Equal ring barriers and the limits on D_Ag/D_Mg in AgMg

Six-jump vacancy cycles in a B2 crystal lead to the limits 1/2 ≤ D_A/D_B ≤ 2. This guide tests one premise behind them: that every ring shape has the same barrier. Cover the text below each "Predict" until you have an answer.

1. PREMISES

Take stoichiometric, fully ordered AgMg, with Ag on one simple cubic sublattice and Mg on the other. Atoms and vacancies move by nearest-neighbour jumps. Diffusion proceeds through completed six-jump cycles, and successive cycles are taken as uncorrelated, so squared displacements add. Lengths are in units of the lattice constant a.

Let a vacancy start on an Ag site. Label a closed ring of four neighbouring sites 1, 2, 3, 4, with this starting content:

site 1: vacancy
site 2: Mg(i)
site 3: Ag
site 4: Mg(ii)

The vacancy visits 2, 3, 4, 1, 2, 3 in turn.

Predict: what stands on the four sites afterwards?

Answer: Ag on 1, Mg(ii) on 2, the vacancy on 3, Mg(i) on 4. Order is restored. One Ag atom has crossed the ring along the diagonal 1–3, and two Mg atoms have exchanged places along the diagonal 2–4. The opposite sense of rotation gives the same net result.

2. COUNTING THE RINGS

Put the vacancy at the origin and look at one Cartesian coordinate. Neighbouring sites differ by 1/2 in each coordinate. Let n be the coordinate of the Ag site, which is 0 or ±1.

• If n = ±1, both Mg coordinates must equal n/2, so they are equal: 2 ways in all.
• If n = 0, each Mg coordinate is +1/2 or −1/2. They are equal in 2 ways and differ by 1 in 2 ways.

Mark a unit step along the Ag diagonal by x and one along the Mg diagonal by y. One coordinate then gives 2 + 2x + 2y. Three coordinates give the cube of this, and halving it removes the double count from exchanging the two Mg labels:

F = 4(1 + x + y)³

The exponents of x and y are the squared lengths of the Ag and Mg diagonals. A true ring needs both exponents to be at least 1, which leaves three shapes:

Shape     | Rings | Ag diagonal² | Mg diagonal²
long-Ag   | 12    | 2            | 1
long-Mg   | 12    | 1            | 2
bent      | 24    | 1            | 1

3. WHERE THE ASSUMPTION ENTERS

Let k₁, k₂, k₃ be the completion rates of one long-Ag, one long-Mg and one bent ring, with both senses of rotation included. Each cycle moves one Ag atom but two Mg atoms. Dividing the summed squared displacements by 12 gives

Ag: 2k₁ + k₂ + 2k₃
Mg: 2k₁ + 4k₂ + 4k₃

There are equally many Ag and Mg atoms, so for vacancies starting on Ag sites

r = D_Ag/D_Mg = (2k₁ + k₂ + 2k₃)/(2k₁ + 4k₂ + 4k₃)

Now set k₁ = k₂ = k₃. This is the assumption under study. It gives r = 5/10 = 1/2.

Vacancies starting on Mg sites exchange the roles of the elements and give 2. Let v and w be the total weights (vacancy fraction times ring rate) of the two kinds of start. Then

D_Ag/D_Mg = (5v + 10w)/(10v + 5w)

This equals 1/2 for w = 0, equals 2 for v = 0, and lies between them when both weights are positive.

4. DROPPING THE ASSUMPTION

Let Eᵢ be the highest cumulative barrier of shape i: the energy of the highest saddle point on the path minus the energy of the starting state. Take

kᵢ = K exp(−Eᵢ/kT)

with one prefactor K for all shapes. The three shapes have different pairs of diagonals, so no symmetry operation of the crystal maps one shape onto another. Symmetry therefore does not force the three barriers to be equal.

Write Eᵢ = E + kT eᵢ with small eᵢ. The common factor K exp(−E/kT) cancels, and to first order

numerator: 5 − (2e₁ + e₂ + 2e₃)
denominator: 10 − (2e₁ + 4e₂ + 4e₃)

Predict: which of the three shifts drops out of the ratio?

Divide each bracket by its leading number and subtract:

r ≈ (1/2)[1 − (2e₁ + e₂ + 2e₃)/5 + (e₁ + 2e₂ + 2e₃)/5]
  = (1/2)[1 − (e₁ − e₂)/5]

The bent ring drops out. With Δ = E₁ − E₂, the barrier of the long-Ag ring minus that of the long-Mg ring, the lower limit becomes

r ≈ (1/2)[1 − Δ/(5kT)]

For vacancies starting on Mg sites, let Δ′ be the barrier of the ring with the long Mg diagonal minus that of the ring with the long Ag diagonal. Exchanging the elements gives the other limit:

D_Ag/D_Mg ≈ 2[1 + Δ′/(5kT)]

Positive Δ and Δ′ widen the interval; negative values narrow it.

Predict: suppose k₁ = k₂, but k₃ is quite different. How far does r move?

Answer: not at all. The ratio is (3k₁ + 2k₃)/(6k₁ + 4k₃) = 1/2 for every positive k₃.

5. HOW LARGE IS IT IN AgMg?

The lattice constant has cancelled, so the relative correction depends on the splitting divided by kT. Choose a temperature of 700 K. To first order, a splitting of 3.0 meV then shifts the corresponding limit by one per cent.

For a worked size, use a model of AgMg with an assumed splitting Δ = Δ′ = 30 meV and, also assumed, the bent-ring barrier midway between the other two.

Predict: is the shift nearer to one per cent or to ten?

The relative correction Δ/(5kT) is 9.9 per cent. The limits are:

Treatment         | Lower limit  | Upper limit
equal barriers    | 1/2          | 2
first correction  | 0.450        | 2.20
full exponentials | 0.453        | 2.21

In this model the first correction reproduces the full exponentials to within one per cent. These shifted limits belong to the assumed splitting; for AgMg itself the derivation supplies the formula, into which its own barriers must be put.

6. WHAT SURVIVES WITHOUT EQUAL BARRIERS?

Predict: if the three rates may take any positive values, how low can r go?

Taken alone, the long-Ag, long-Mg and bent rings give ratios of 1, 1/4 and 1/2. Any mixture lies between the smallest and the largest of these, so 1/4 < r < 1. Starts on Mg sites give the reciprocal range, from 1 to 4. With both kinds of start present,

1/4 < D_Ag/D_Mg < 4

Under the premises of section 1, this wider interval follows from the ring geometry and holds for any positive ring rates. The narrower interval from 1/2 to 2 follows when, in addition, the long-Ag and long-Mg rings have equal rates for each kind of start.

How does r approach its outer bounds as the splitting grows, and how long does the first correction follow it? The plot shows r for vacancies starting on Ag sites against Δ/kT, with the bent-ring barrier held midway between the other two. The curves touch at Δ = 0, where r = 1/2; towards large positive Δ the first correction falls through 1/4 to zero, while the full exponentials level off above 1/4.

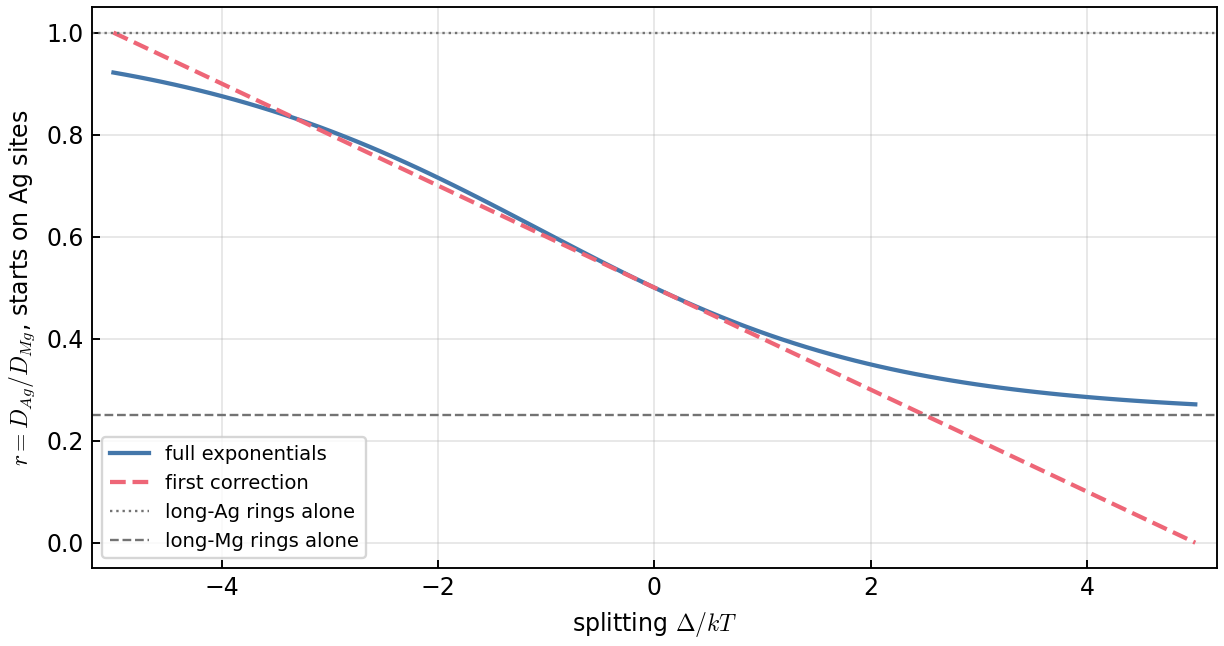

